# Renormalised band theory: the resonant f phase shift fixed by $\gamma$

In renormalised band theory each lattice site enters the band problem through its scattering phase shifts. The non-f phase shifts are held fixed, and the f phase shift is given a resonant form with a centre $\epsilon^*$ and a width $\Delta^*$. The problems below determine these two parameters from the f occupation and the linear specific-heat coefficient.

**Conventions.** Energies are measured from the Fermi level, so $E_F=0$. There is no magnetic field. A *channel* is one of the $N$ degenerate states of a crystal-field level, together with the conduction states of the same symmetry. Spin is included in this count, so a Kramers doublet has $N=2$. Densities of states refer to one site and one channel. The occupation $n_f$ is summed over the $N$ channels, with $0<n_f<N$. The coefficient $\gamma$ is the f part of $C/T$ per site in the limit $T\to0$, and its molar value is $\gamma_m=N_A\gamma$. A width is a half width at half maximum. The symbol $\operatorname{Arctan}$ denotes the principal branch, with values between $-\pi/2$ and $\pi/2$.

## Problem 1. The phase shift of a resonant level

A single f level without interactions is coupled to a conduction band:

$$H=\sum_{m=1}^{N}\Big[\sum_k\epsilon_k c^\dagger_{km}c_{km}+\epsilon_f f^\dagger_m f_m+V\sum_k\big(c^\dagger_{km}f_m+f^\dagger_m c_{km}\big)\Big].$$

The coupling $V$ is real. The band has a constant density of states $\rho_0$ between $-D$ and $D$, and the limit $D\to\infty$ is taken. Find the retarded f Green function $G(E)$ and the phase shift $\eta(E)$. The phase shift is defined by $S=e^{2i\eta}=1-2\pi i\rho_0 t$, where $t$ is the transition matrix element, and by $\eta(-\infty)=0$.

**Solution.** The channels are independent and equivalent, so the index $m$ is dropped. With $g_k=1/(E-\epsilon_k+i0)$, the equations of motion are

$$(E-\epsilon_f)\,G=1+V\sum_k G_{kf},\qquad G_{kf}=g_kVG .$$

Eliminating $G_{kf}$ gives $G=1/(E-\epsilon_f-V^2g)$, where for $|E|<D$

$$g(E)=\sum_k g_k=\rho_0\ln\frac{D+E}{D-E}-i\pi\rho_0 .$$

The logarithm vanishes as $D\to\infty$ at fixed $E$. Therefore

$$G(E)=\frac{1}{E-\epsilon_f+i\Delta},\qquad \Delta=\pi\rho_0V^2 . \tag{1}$$

A conduction electron scatters by entering the f level and leaving it again:

$$G_{kk'}=g_k\delta_{kk'}+g_k\,V^2G\,g_{k'} . \tag{2}$$

Hence $t=V^2G$, and

$$S=1-2i\Delta\,G=\frac{\epsilon_f-E+i\Delta}{\epsilon_f-E-i\Delta}. \tag{3}$$

Numerator and denominator are complex conjugates, so $\eta$ is the argument of $\epsilon_f-E+i\Delta$:

$$\eta(E)=\arctan\frac{\Delta}{\epsilon_f-E}\equiv\frac{\pi}{2}-\operatorname{Arctan}\frac{\epsilon_f-E}{\Delta}. \tag{4}$$

The second form fixes the branch meant by $\arctan$ from here on. The phase shift rises continuously from $0$ far below the level, through $\pi/2$ at $E=\epsilon_f$, to $\pi$ far above it.

## Problem 2. Counting states with the phase shift

For the model of Problem 1, show that the change $\delta\rho$ of the total density of states caused by the f level equals the f density of states. Express both through $\eta$, and find $n_f$ at $T=0$.

**Solution.** The change of the trace of the Green function has an f part and a conduction part. By (2), and with $\sum_k g_k^2=-dg/dE$,

$$\delta\rho=-\frac1\pi\operatorname{Im}\Big[G+V^2G\sum_k g_k^2\Big]=-\frac1\pi\operatorname{Im}\Big[G\Big(1-V^2\frac{dg}{dE}\Big)\Big].$$

In the wide flat band $g$ is constant. The conduction part then vanishes, and $\delta\rho$ equals the f density of states $\rho_f=-\operatorname{Im}G/\pi$. From (1),

$$\rho_f(E)=\frac1\pi\,\frac{\Delta}{(\epsilon_f-E)^2+\Delta^2}.$$

Equation (4) gives

$$\frac{d\eta}{dE}=\frac{\Delta}{(\epsilon_f-E)^2+\Delta^2},\qquad \sin^2\eta=\frac{\Delta^2}{(\epsilon_f-E)^2+\Delta^2}.$$

Comparison of the three expressions yields

$$\rho_f(E)=\frac1\pi\frac{d\eta}{dE}=\frac{\sin^2\eta(E)}{\pi\Delta}. \tag{5}$$

Integration over the occupied states of all $N$ channels gives

$$n_f=N\int_{-\infty}^{0}\rho_f\,dE=\frac{N}{\pi}\,\eta(0). \tag{6}$$

The full rise of $\eta$ by $\pi$ thus corresponds to one state in each channel.

## Problem 3. The renormalised resonance

Add the repulsion $U\sum_{m<m'}n_mn_{m'}$, with $n_m=f_m^\dagger f_m$. Assume that the ground state is a Fermi liquid in which the $N$ channels remain equivalent. At $T=0$ the f self-energy then has the expansion

$$\Sigma(E)=\Sigma(0)+\Big(1-\frac1z\Big)E+O(E^2),$$

with real $\Sigma(0)$ and quasiparticle weight $0<z\le1$.

(a) Show that the phase shift near the Fermi level keeps the resonant form.

(b) Use charge counting to eliminate one of its two parameters.

**Solution.** (a) The Green function is $G=1/(E-\epsilon_f-\Sigma+i\Delta)$. Keep $\Sigma$ to first order in $E$, and multiply numerator and denominator by $z$:

$$G(E)=\frac{z}{E-\epsilon^*+i\Delta^*},\qquad \epsilon^*=z\,[\epsilon_f+\Sigma(0)],\qquad \Delta^*=z\Delta .$$

The repulsion acts on the f states and not on the conduction states, so (2) and the relation $S=1-2i\Delta G$ still hold. The factor $z$ in the numerator of $G$ combines with $\Delta$ to give $\Delta^*$:

$$S=1-\frac{2i\Delta^*}{E-\epsilon^*+i\Delta^*}.$$

This is (3) with renormalised parameters, and therefore

$$\eta(E)=\arctan\frac{\Delta^*}{\epsilon^*-E}. \tag{7}$$

The omitted terms of $\Sigma$ are of order $E^2$, so they change neither the value nor the slope of $S$ at $E=0$. We define the *quasiparticle model* as the non-interacting resonant level whose phase shift is (7) at all energies. By (5) its density of states is

$$\rho^*(E)=\frac1\pi\frac{d\eta}{dE}=\frac{\sin^2\eta(E)}{\pi\Delta^*}. \tag{8}$$

(b) The Friedel–Langreth sum rule states that, for a Fermi-liquid ground state, the charge displaced in a channel is $\eta(0)/\pi$. The vanishing of the conduction part in Problem 2 followed from (2) and from constant $g$, so it carries over to the interacting model. The displaced charge is therefore the f charge, and

$$\eta_F\equiv\eta(E_F)=\frac{\pi n_f}{N}. \tag{9}$$

By (6), the quasiparticle model has the same occupation $n_f$ as the interacting model, whatever the value of $z$. Setting $E=0$ in (7) gives

$$\epsilon^*=\Delta^*\cot\frac{\pi n_f}{N}. \tag{10}$$

The centre lies above the Fermi level for $n_f<N/2$, at it for $n_f=N/2$, and below it for $n_f>N/2$. At given $n_f$ one free parameter, $\Delta^*$, remains.

## Problem 4. The local estimate of $\gamma$

Use the Fermi-liquid theorem that the term of the specific heat linear in $T$ is that of free fermions with the quasiparticle density of states. For the lattice adopt the *local estimate* as a premise: the f density of states per site is taken to be that of a single site, $N\rho^*(E)$, so that interference between waves scattered at different sites is left out. The conduction band holds the chemical potential fixed. Find $\gamma$.

**Solution.** Let $w=1/(e^{E/k_BT}+1)$ and $x=E/k_BT$. Then

$$\frac{\partial w}{\partial T}=\frac{x}{T}\,\frac{1}{4\cosh^2(x/2)},$$

and the heat capacity of the quasiparticle model is

$$C=N\int_{-\infty}^{\infty}E\,\rho^*(E)\,\frac{\partial w}{\partial T}\,dE=Nk_B^2T\int_{-\infty}^{\infty}\frac{x^2\,\rho^*(k_BTx)}{4\cosh^2(x/2)}\,dx .$$

The function $\rho^*$ is continuous and bounded by $1/(\pi\Delta^*)$. The limit $T\to0$ may therefore be taken under the integral, where it replaces $\rho^*(k_BTx)$ by $\rho^*(0)$.

For $x>0$ we have $1/[4\cosh^2(x/2)]=\sum_{j\ge1}(-1)^{j+1}j\,e^{-jx}$, and $\int_0^\infty x^2 j\,e^{-jx}dx=2/j^2$. The integrand is even, so

$$\int_{-\infty}^{\infty}\frac{x^2\,dx}{4\cosh^2(x/2)}=4\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{3}.$$

With (8) the result is

$$\gamma=\frac{\pi^2k_B^2}{3}\,N\rho^*(0)=\frac{\pi k_B^2}{3}\,\frac{N\sin^2\eta_F}{\Delta^*}. \tag{11}$$

Equivalently, $d\eta/dE=3\gamma/(\pi k_B^2N)$ at the Fermi level. The occupation fixes the value of the phase shift at $E_F$, and $\gamma$ fixes its slope there.

## Problem 5. Fixing the resonance

(a) Express $\Delta^*$ and $\epsilon^*$ through $N$, $n_f$ and $\gamma$.

(b) Specialise to a doublet with $n_f=1$.

(c) Find how the doublet parameters change for $n_f=1-y$ at fixed $\gamma$, and find the parameters of an eightfold level with $n_f=1$.

**Solution.** (a) Insert (9) into (11) and solve for $\Delta^*$. Then use (10) together with $2\sin^2\eta\cot\eta=\sin2\eta$:

$$\boxed{\;\Delta^*=\frac{\pi k_B^2N}{3\gamma}\sin^2\frac{\pi n_f}{N},\qquad \epsilon^*=\frac{\pi k_B^2N}{6\gamma}\sin\frac{2\pi n_f}{N}\;} \tag{12}$$

For $0<n_f<N$ and $\gamma>0$ the width is positive, so each pair $(n_f,\gamma)$ determines one resonance. The quantities $\epsilon_f$, $V$, $U$ and $z$ do not appear separately. The premises of (12) are a Fermi-liquid ground state, $N$ equivalent channels, a wide flat conduction band and the local estimate.

(b) For $N=2$ and $n_f=1$, equation (9) gives $\eta_F=\pi/2$. Then

$$\boxed{\;\epsilon^*=0,\qquad \Delta^*=\Delta_\gamma\equiv\frac{2\pi k_B^2}{3\gamma}\;} \tag{13}$$

and the phase shift is

$$\eta(E)=\frac\pi2+\operatorname{Arctan}\frac{3\gamma E}{2\pi k_B^2}. \tag{14}$$

(c) In terms of $\Delta_\gamma$, equation (12) reads

$$\Delta^*=\frac N2\,\Delta_\gamma\sin^2\eta_F,\qquad \epsilon^*=\frac N4\,\Delta_\gamma\sin2\eta_F .$$

For the doublet with $n_f=1-y$ we have $\eta_F=\pi/2-\pi y/2$, and so

$$\Delta^*=\Delta_\gamma\cos^2\frac{\pi y}{2},\qquad \epsilon^*=\frac{\Delta_\gamma}{2}\sin\pi y . \tag{15}$$

For small $y$ the centre moves in first order, $\epsilon^*\simeq\pi y\Delta_\gamma/2$. The width changes in second order, $\Delta^*\simeq\Delta_\gamma(1-\pi^2y^2/4)$.

For $N=8$ and $n_f=1$ we have $\eta_F=\pi/8$. With $2\sin^2(\pi/8)=1-1/\sqrt2$,

$$\Delta^*=(2-\sqrt2)\,\Delta_\gamma,\qquad \epsilon^*=\sqrt2\,\Delta_\gamma . \tag{16}$$

The same $\gamma$ and $n_f$ thus give different resonances for different degeneracies.

## Problem 6. The f-hole picture

A level holds $n_e$ electrons, or $n_h=N-n_e$ holes. Transform the quasiparticle model to holes and relate the two phase shifts. Show that (12) holds with $n_f$ read as the number of holes.

**Solution.** The quasiparticle model has the Hamiltonian of Problem 1, with the level at $\epsilon_e^*$ and with $V$ chosen so that $\pi\rho_0V^2=\Delta^*$. Define hole operators by $h_m=f_m^\dagger$ and $d_{km}=-c_{km}^\dagger$. The anticommutation rules give

$$f^\dagger f=1-h^\dagger h,\qquad c^\dagger c=1-d^\dagger d,\qquad c^\dagger f+f^\dagger c=h^\dagger d+d^\dagger h .$$

Apart from a constant, the Hamiltonian keeps its form, with all one-particle energies reversed and $V$ unchanged. The flat band is symmetric about the Fermi level and maps onto itself. The holes therefore see a resonance of the same width $\Delta^*$, centred at $\epsilon_h^*=-\epsilon_e^*$.

Since $\operatorname{Arctan}$ is odd, the branch (4) gives

$$\eta_e(E)=\frac\pi2+\operatorname{Arctan}\frac{\epsilon_h^*+E}{\Delta^*}=\pi-\eta_h(-E). \tag{17}$$

At the Fermi level,

$$\eta_h(0)=\pi-\frac{\pi n_e}{N}=\frac{\pi n_h}{N},$$

which is (9) for holes. Because $\sin^2(\pi-\eta)=\sin^2\eta$, equation (11) has the same form in both pictures. Hence (12) holds with $n_f=n_h$ and $\epsilon^*=\epsilon_h^*$.

On the electron energy scale the resonance is centred at $-\epsilon_h^*$, which is below the Fermi level when $n_h<N/2$. A level of higher hole energy lies lower on the electron scale. From here on, $n_f$, $\epsilon^*$ and $\eta$ without the index $e$ refer to holes.

## Problem 7. Excited crystal-field doublets

One hole is shared among four doublets $i=0,1,2,3$, which scatter independently and have a common width $\Delta^*$. Their renormalised hole energies are $\epsilon^*+\delta_i$, with $\delta_0=0$ and prescribed splittings $\delta_1,\delta_2,\delta_3>0$. Find the equations that fix $\epsilon^*$ and $\Delta^*$. Bound the departure from (13) in terms of

$$\sigma=\Delta_\gamma\Big(\frac1{\delta_1}+\frac1{\delta_2}+\frac1{\delta_3}\Big),$$

taking $\sigma<\pi/2$.

**Solution.** The phase shifts at the Fermi level are

$$\eta_i=\arctan\frac{\Delta^*}{\epsilon^*+\delta_i}. \tag{18}$$

Charges and densities of states add over the channels. Equations (9) and (11) therefore become

$$1=\frac2\pi\sum_{i=0}^{3}\eta_i,\qquad \gamma=\frac{2\pi k_B^2}{3\Delta^*}\sum_{i=0}^{3}\sin^2\eta_i .$$

Put $s=\eta_1+\eta_2+\eta_3$, so that the excited doublets hold $2s/\pi$ holes. The charge condition gives $\eta_0=\pi/2-s$. All four phases are positive, so $0<s<\pi/2$. Using $\epsilon^*=\Delta^*\cot\eta_0$ we obtain

$$\Delta^*=\Delta_\gamma\Big(\cos^2s+\sum_{i=1}^{3}\sin^2\eta_i\Big),\qquad \epsilon^*=\Delta^*\tan s>0 . \tag{19}$$

*Upper bound on the width.* For positive angles with $a+b<\pi/2$,

$$\sin^2(a+b)-\sin^2a-\sin^2b=2\sin a\,\sin b\,\cos(a+b)>0 .$$

Applying this twice gives $\sum_{i=1}^3\sin^2\eta_i<\sin^2s$. By (19), $\Delta^*<\Delta_\gamma$.

*Lower bound on the width.* Since $\epsilon^*>0$, each excited doublet has $\eta_i<\tan\eta_i<\Delta^*/\delta_i<\Delta_\gamma/\delta_i$. Summing gives $s<\sigma$. Equation (19) then yields $\Delta^*/\Delta_\gamma>\cos^2s>1-s^2>1-\sigma^2$.

Together these results give

$$1-\sigma^2<\frac{\Delta^*}{\Delta_\gamma}<1,\qquad 0<\epsilon^*<\Delta_\gamma\tan\sigma . \tag{20}$$

The doublet result (13) is recovered as $\sigma\to0$, with a relative error in the width smaller than $\sigma^2$.

## Problem 8. A model for YbRh₂Si₂ in the f-hole picture

Model the Yb sites of YbRh₂Si₂, one per formula unit, with the following assumptions.

- Holes are counted from the closed shell $4f^{14}$, which is divalent Yb. The valence is then $2+n_f$, and $n_f=1$ corresponds to $4f^{13}$.
- The holes occupy the $j=7/2$ multiplet, and the six $j=5/2$ states remain filled with electrons.
- The crystal field splits the $j=7/2$ multiplet into four Kramers doublets, with assumed renormalised splittings of 20, 30 and 40 meV above the lowest hole doublet.
- The ground state is a paramagnetic Fermi liquid with an assumed $\gamma_m$ of 1.5 J/(mol K²).

All numbers below are results for this model and not measured properties of the compound.

(a) Find the resonance when one hole occupies the lowest doublet and the others are left out.

(b) At the same $\gamma_m$, repeat the calculation for the doublet with an assumed hole number of 0.9, and for one hole with the crystal field switched off.

(c) For one hole, include all four doublets and give the electron phase shifts that enter the band problem.

**Solution.** (a) Here $N=2$ and $n_f=1$, so $\eta_F=\pi/2$ and the resonance is centred at the Fermi level. With $\gamma=\gamma_m/N_A$ and the gas constant $R=N_Ak_B$, equation (13) gives

$$\frac{\Delta^*}{k_B}=\frac{\Delta_\gamma}{k_B}=\frac{2\pi R}{3\gamma_m}.$$

This is 11.6 K, so $\Delta_\gamma$ is 1.000 meV. By (14) the phase shift rises from $\pi/4$ to $3\pi/4$ between $E=-\Delta_\gamma$ and $E=\Delta_\gamma$. The quasiparticle density of states of the doublet at the Fermi level is $2/(\pi\Delta_\gamma)$, or 636 states per eV and Yb site. Since $\epsilon^*=0$, equation (17) shows that electrons and holes have the same phase-shift function (14).

(b) Equations (15) and (16) give the second and third rows of the table. The centre $\epsilon^*$ is a hole energy.

| Level | $N$ | $n_f$ | $\eta_F/\pi$ | $\Delta^*$ (meV) | $\epsilon^*$ (meV) |
|---|---|---|---|---|---|
| doublet | 2 | 1 | 1/2 | 1.000 | 0 |
| doublet | 2 | 0.9 | 0.45 | 0.976 | 0.155 |
| unsplit multiplet | 8 | 1 | 1/8 | 0.586 | 1.415 |

Lowering the valence from 3 to 2.9 narrows the doublet resonance by 2.4 percent. It also moves the centre to 0.155 meV below the Fermi level on the electron scale. Without the crystal field the hole is shared among eight channels, and the centre lies $1+\sqrt2$ widths below the Fermi level.

The plot below shows the quasiparticle density of states $N\rho^*(E)$ for the three rows of the table, all at $\gamma_m$ = 1.5 J/(mol K²), on the hole energy scale, where a centre at $E>0$ lies below the Fermi level for electrons. The curves cross at the Fermi level, where $\gamma$ fixes their common value of 636 states per eV and Yb site, and the integral of each over $E<0$ is its hole number $n_f$. The doublets reach this value at or near their maximum, whereas the unsplit multiplet reaches it on the flank of a much higher and narrower peak.

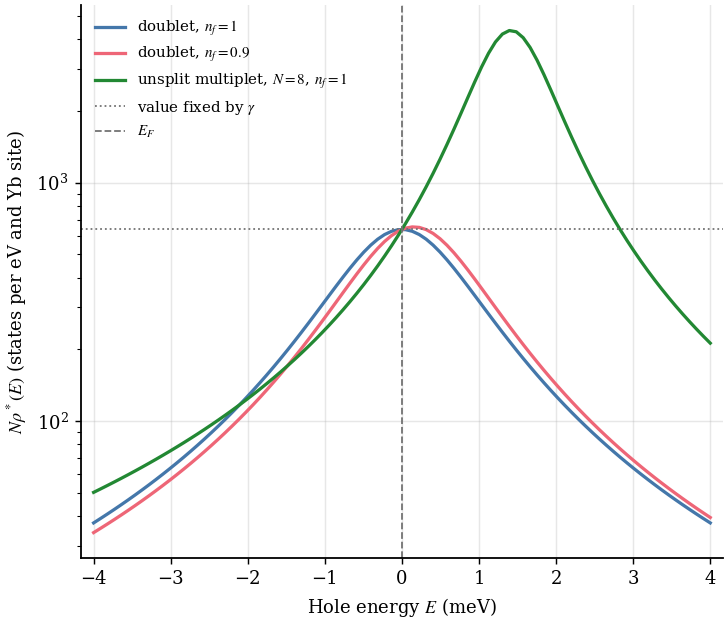

(c) The assumed splittings give $\sigma$ = 0.108. By (20) the width lies below $\Delta_\gamma$ by less than 1.17 percent, and $\epsilon^*$ is less than 0.1088 meV.

To solve (18) and (19), start from $\Delta^*=\Delta_\gamma$ and $\epsilon^*=0$. Compute $\eta_1,\eta_2,\eta_3$ from (18), obtain a new width and centre from (19), and repeat. Five passes give $s$ = 0.107, a width $\Delta^*$ of 0.9931 meV and a centre $\epsilon^*$ of 0.1068 meV. These values satisfy the charge condition and reproduce the assumed $\gamma_m$, and both lie within the bounds (20).

By (17), the electron phase shift of doublet $i$ is

$$\eta_{e,i}(E)=\frac\pi2+\operatorname{Arctan}\frac{E+\epsilon^*+\delta_i}{\Delta^*},$$

with the following centres and Fermi-level values.

| $i$ | Electron centre $-(\epsilon^*+\delta_i)$ (meV) | Holes $2\eta_i/\pi$ | $\eta_{e,i}(0)/\pi$ |
|---|---|---|---|
| 0 | -0.107 | 0.932 | 0.534 |
| 1 | -20.1 | 0.031 | 0.984 |
| 2 | -30.1 | 0.021 | 0.990 |
| 3 | -40.1 | 0.016 | 0.992 |

The electron count is $(2/\pi)\sum_i\eta_{e,i}(0)=7$. Together with the six $j=5/2$ electrons this is the configuration $4f^{13}$.

The excited doublets take 0.068 of the hole and shift the lowest resonance to 0.107 meV below the Fermi level. Its width in the model is 0.73 percent below the doublet value $\Delta^*=2\pi k_B^2/(3\gamma)$.